\section*{Throttling the pump: how the BCl share of a BCl$_3$ plasma responds}

\subsection*{The question}

A stirred plasma reactor is fed with BCl$_3$. Electron impact removes one chlorine atom at a time:
\begin{equation}
\mathrm{BCl_3}\rightarrow\mathrm{BCl_2}\rightarrow\mathrm{BCl}\rightarrow\mathrm{B}.
\end{equation}
BCl is the second product, and it can dissociate further. The model reactor has a volume $V$ of 0.02 m$^3$, an initial pumping speed $S_0$ of 0.2 m$^3$/s and an electron density $n_e$ of 10¹¹ cm$^{-3}$. Every step has the same assumed rate coefficient $k$ of 10⁻¹⁰ cm$^3$/s.

The pumping speed is now changed to $S=S_0/f$, while the feed, $V$, $n_e$ and $k$ stay fixed. Does the share of boron that leaves as BCl rise or fall, and by how much, for $f=1/2$, $11/10$, $2$, $4$ and $8$?

\subsection*{The result to be used}

The premises are a uniform gas composition, a steady state, irreversible steps, no loss or production at the walls, and one pumping speed for all species. Each molecule then dissociates with frequency $K=kn_e$ and is pumped away with frequency $1/t$, where $t=V/S$ is the residence time.

Let $G$ be the number of BCl$_3$ molecules fed per unit volume and time, and let $n_j$ be the density of the species formed after $j$ steps. For the species that can dissociate, $j=0,1,2$, the balances are
\begin{equation}
G=\left(K+\frac1t\right)n_0,\qquad
Kn_{j-1}=\left(K+\frac1t\right)n_j\quad(j=1,2).
\end{equation}
The yield $y_j=n_j/(Gt)$ is the outflow of species $j$ divided by the feed. With $x=Kt$, the first balance gives $y_0=1/(1+x)$, and each further step multiplies the yield by $x/(1+x)$. Hence
\begin{equation}
y_j=\frac{x^j}{(1+x)^{j+1}},\qquad
y_{\mathrm{BCl}}=y_2=\frac{x^2}{(1+x)^3}.
\end{equation}
Atomic boron has no further step. Its balance $Kn_2=n_3/t$ gives $y_3=xy_2=x^3/(1+x)^3$. The four yields add up to 1, so $y_2$ is also the BCl share of all boron in the chamber.

The response to a small change is the logarithmic slope
\begin{equation}
s(x)=\frac{d\ln y_2}{d\ln x}=2-\frac{3x}{1+x}=\frac{2-x}{1+x}.
\end{equation}
It is positive below $x=2$ and negative above, so the BCl yield has its maximum at $x=2$, with the value $4/27$. For an intermediate after $j\ge1$ steps the same calculation gives $s=(j-x)/(1+x)$ and a maximum at $x=j$.

\subsection*{Prediction by reasoning}

The initial residence time is 100 ms and $K$ is 10 s$^{-1}$. Their product is $x_0=1$, half the optimum. A change of pumping speed by $1/f$ moves the reactor to $x=f$. Let $R(f)$ be the new BCl yield divided by the initial one.

\textbf{Small changes.} At the start $s(1)=1/2$. One percent more residence time therefore gives about half a percent more BCl yield. For finite changes the slope also supplies bounds. Since
\begin{equation}
\frac{ds}{d\ln x}=-\frac{3x}{(1+x)^2}<0,
\end{equation}
the slope falls steadily as $x$ grows. The mean slope between start and end lies between the two end slopes, and for either direction of change
\begin{equation}
f^{\,s(f)}\le R(f)\le f^{\,1/2}.
\end{equation}

\textbf{$f=11/10$: a slight throttling.} The end slope is $3/7$. The yield must rise, by between 4.17 and 4.88 percent.

\textbf{$f=1/2$: pumping speed doubled.} The reactor moves away from the optimum, and the end slope is 1. The yield must fall to between $1/2$ and $1/\sqrt2$ of its initial value. A larger share of the molecules, $y_0+y_1$, now leaves before completing two steps.

\textbf{$f=2$: pumping speed halved.} The reactor lands on the optimum. The yield rises from $1/8$ to $4/27$, a factor of $32/27$. No other pumping speed gives a larger yield under the stated premises.

\textbf{$f=4$: pumping speed quartered.} The reactor passes the optimum and stops at $x=4$, a factor of 2 above it, after starting a factor of 2 below it. To compare the climb with the descent, take the slopes at equal factors $g>1$ from the optimum:
\begin{equation}
s\!\left(\frac2g\right)=\frac{2(g-1)}{g+2},\qquad
s(2g)=-\frac{2(g-1)}{2g+1}.
\end{equation}
Because $2g+1>g+2$, the descent is less steep than the climb at every such pair. The yield therefore ends above its initial value, although below the maximum. The sign is still positive.

\textbf{$f=8$: pumping speed cut to one eighth.} The exact ratio, derived below, is smaller than $8/f$, so here $R<1$. The sign has reversed: too much BCl is converted to B before it can leave.

\subsection*{Prediction by calculation}

Dividing $y_2(f)$ by $y_2(1)=1/8$ gives
\begin{equation}
R(f)=\frac{8f^2}{(1+f)^3}=\frac8f\left(\frac{f}{1+f}\right)^3<\frac8f .
\end{equation}
The change of sign follows from $R=1$:
\begin{equation}
(1+f)^3-8f^2=(f-1)(f^2-4f-1)=0 .
\end{equation}
Besides the starting point $f=1$, the positive root is
\begin{equation}
f^*=2+\sqrt5 .
\end{equation}
Throttling raises the BCl yield for $1<f<f^*$ and lowers it for $f>f^*$. In the model reactor, $f^*$ is 4.24 and corresponds to a residence time of 424 ms.

The throttling factor $f=S_0/S$ is varied in the plot of the yield ratio $R(f)$, with the feed, $V$, $n_e$ and $k$ held fixed and the reactor starting at $x_0=1$. The curve climbs steeply through the initial yield at $f=1$ to its maximum at $f=2$. It then descends more gently and crosses the initial yield again at $f^*$.

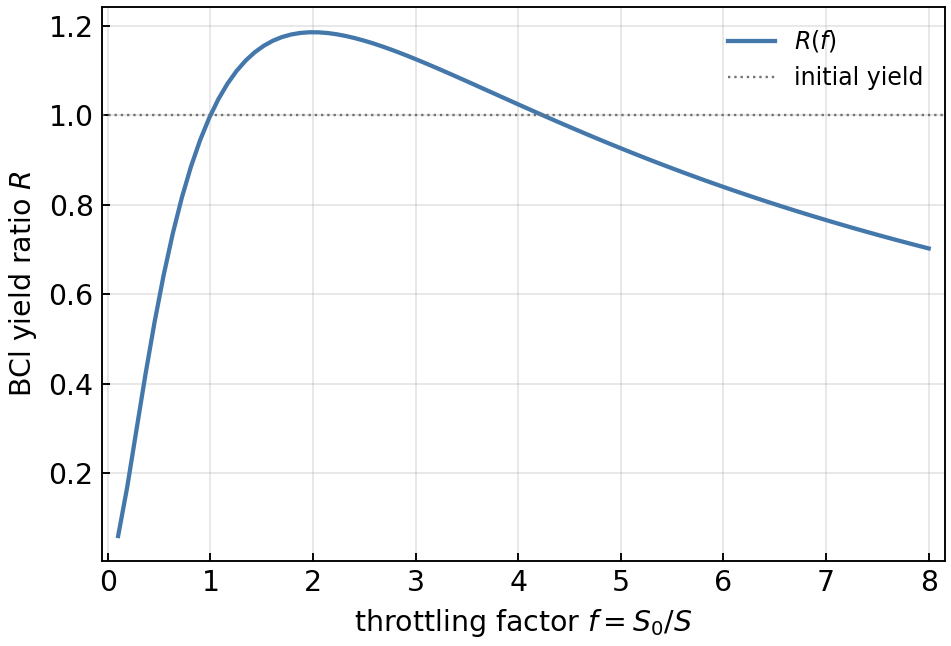

The last column of the table gives the BCl density relative to its initial value, which is discussed below.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f=S_0/S$ & $t$ (ms) & BCl yield (\%) & yield ratio $R$ & density ratio $D$\\
\hline
$1/2$ & 50 & 7.41 & 0.593 & 0.296\\
$1$ & 100 & 12.5 & 1 & 1\\
$11/10$ & 110 & 13.1 & 1.045 & 1.15\\
$2$ & 200 & 14.8 & 1.19 & 2.37\\
$4$ & 400 & 12.8 & 1.024 & 4.10\\
$8$ & 800 & 8.78 & 0.702 & 5.62\\
\hline
\end{tabular}
\end{center}

All five signs agree with the reasoning. Doubling the pumping speed costs 40.7 percent of the initial yield, whereas halving it gains 18.5 percent. Quartering it leaves a gain of 2.4 percent, and the cut to one eighth turns this into a loss of 29.8 percent.

\subsection*{Yield and density respond differently}

The BCl density in the chamber is $n_2=Gty_2$. At fixed feed and fixed $K$, this becomes
\begin{equation}
n_2=\frac GK\left(\frac{x}{1+x}\right)^3,\qquad
D(f)=fR(f)=\frac{8f^3}{(1+f)^3}.
\end{equation}
The density rises with every further throttling and approaches 8 times its initial value. At $f=8$ the BCl share has fallen, but the total boron density has grown eightfold, and the second effect wins.

The outcome changes if the same factor $f$ is applied to the electron density at the initial pumping speed. The product $x=Kt$ moves to the same value, but $t$ and hence the total boron density stay fixed. The BCl density then changes by $R(f)$ and has its maximum at $x=2$, just as the yield does.

The initial and final values of $x$ set the change in yield. For a small increase of $x$, the yield rises if $x$ lies below 2 and falls if it lies above. The parameter that moved $x$ decides whether the density follows the yield.